Cotangent couplings and the Delaunay sign condition at a 4H-SiC trench corner

Setting and conventions

A trench fills one quadrant around its corner P, and 4H-SiC fills the other three. The model takes the permittivity ε of the SiC as an assumed scalar constant. The x axis starts at P and bisects the SiC sector. Four mesh nodes form a kite inside the SiC:

P = (0, 0)
Q = (100, 0) nm
R = (20, 30) nm
S = (20, −30) nm

The mesh first joins P to Q. This edge faces the angles at R and S, both equal to 103° and so both obtuse. A flip replaces edge PQ by edge RS, which faces the angles at P and Q:

angle at P = 113°
angle at Q = 41.1°

The coupling k of an edge ij is defined by the flux of −ε∇φ from box i to box j, per unit depth: flux = k(φᵢ − φⱼ). The question is whether the flip gives a non-negative coupling on the new diagonal.

Wrong attempt (its conclusion is false)

1. A triangle contributes ½ε cot θ to the coupling of an edge, where θ is its angle facing that edge.
2. Edge PQ faces two obtuse angles, so its coupling is negative: k = −0.233 ε.
3. After the flip, triangle PRS is still obtuse, at P.
4. Every triangle must be acute, so the obtuse triangle alone decides the coupling of RS: k = ½ε cot(angle at P) = −0.208 ε.
5. This is negative, so the flip fails and the patch needs an extra node.

The symptom

The box face between R and S joins the circumcentres of triangles PRS and QRS. Both lie on the x axis. Equal distances to the three vertices of each triangle put them at

x = 32.5 nm for PRS,
x = 54.4 nm for QRS.

The first centre belongs to the triangle on the P side and lies nearer to P. The face therefore has the positive length 21.9 nm. With ε > 0, a face of positive length has a positive coupling, which contradicts line 5.

The faulty line

Line 4 is at fault. An interior edge belongs to two triangles, and its coupling is the sum of both contributions. Acute triangles are sufficient for a non-negative sum, but they are not necessary.

Mended derivation

Let an interior edge have length d and face the angles a and b in its two triangles.

Step 1: the box face. The circumradius of the first triangle is d/(2 sin a). Its circumcentre lies on the perpendicular bisector of the edge, at the signed distance ½d cot a from the midpoint. The distance counts as positive towards the vertex with angle a, so it is negative for an obtuse angle. The second triangle gives ½d cot b on its own side. The signed face length is

s = ½d (cot a + cot b).

The flux through the face is ε(φᵢ − φⱼ)s/d, hence

k = εs/d = ½ε (cot a + cot b).

Step 2: the finite-element coupling. In one triangle, let u and v be the lengths of the sides that meet at angle a. The linear hat functions Nᵢ and Nⱼ have gradients of size 1/(u sin a) and 1/(v sin a), with the angle π − a between them. The triangle's area is ½uv sin a. Therefore

∫ ε ∇Nᵢ·∇Nⱼ dA = −½ε cot a.

Adding the second triangle gives the off-diagonal stiffness entry −k. The box method and linear finite elements thus have the same coupling.

Step 3: the sign. Addition of the cotangents gives

cot a + cot b = sin(a + b)/(sin a sin b).

Both a and b lie between 0 and π, so the denominator is positive. Since 0 < a + b < 2π, it follows for ε > 0 that

k ≥ 0 exactly when a + b ≤ π.

This is the Delaunay condition for the edge. A point across the edge on the first triangle's circumcircle sees the edge under the angle π − a, and a point outside the circle sees it under a smaller angle. So b ≤ π − a means that the fourth node is not inside the circle. At equality all four nodes lie on one circle and k = 0.

Step 4: the flip. The four angles of a convex quadrilateral add up to 2π. If the pair facing the old diagonal exceeds π, the pair facing the new one is below π. The flip therefore turns a negative diagonal coupling into a positive one.

Step 4 is plotted here for kites of different height, with Q fixed at x = 100 nm and R and S at x = 20 nm. The couplings of the two diagonals have opposite signs and vanish together when R and S are 40 nm from the x axis, where all four nodes lie on one circle. The contribution of PRS alone, which the wrong attempt took for the whole coupling, already turns negative at 20 nm, where the coupling of RS is still positive.

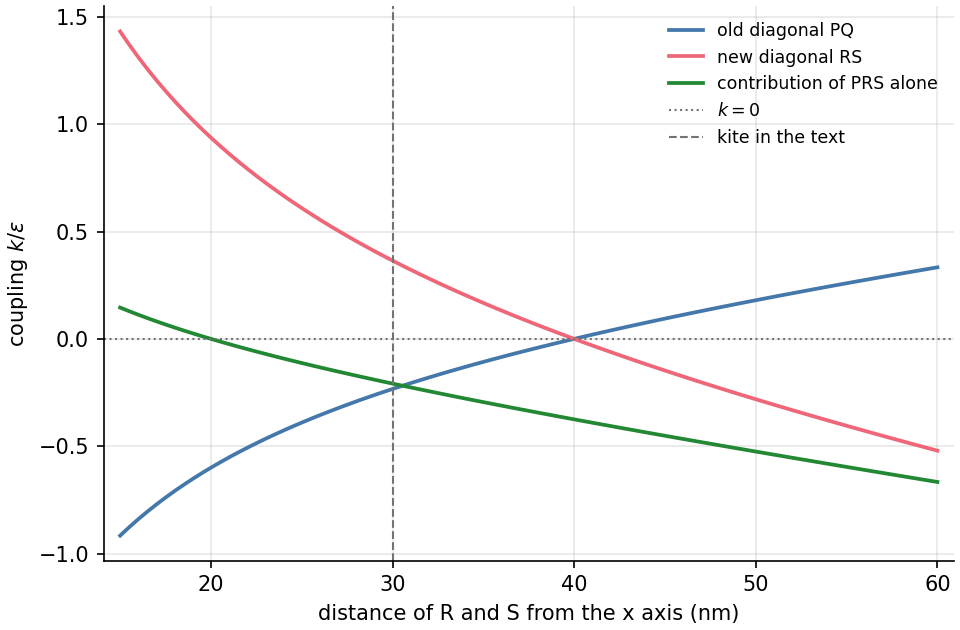

Size of the error at the trench corner

The angles facing RS add up to 154°, which is below π. The two contributions are

from PRS: −0.208 ε
from QRS: 0.573 ε
correct coupling: k = 0.365 ε

The wrong attempt dropped the second contribution. Its value is too low by 0.573 ε, or 157 % of the correct coupling, and it has the wrong sign. The flip repairs the diagonal with the four existing nodes, although triangle PRS remains obtuse.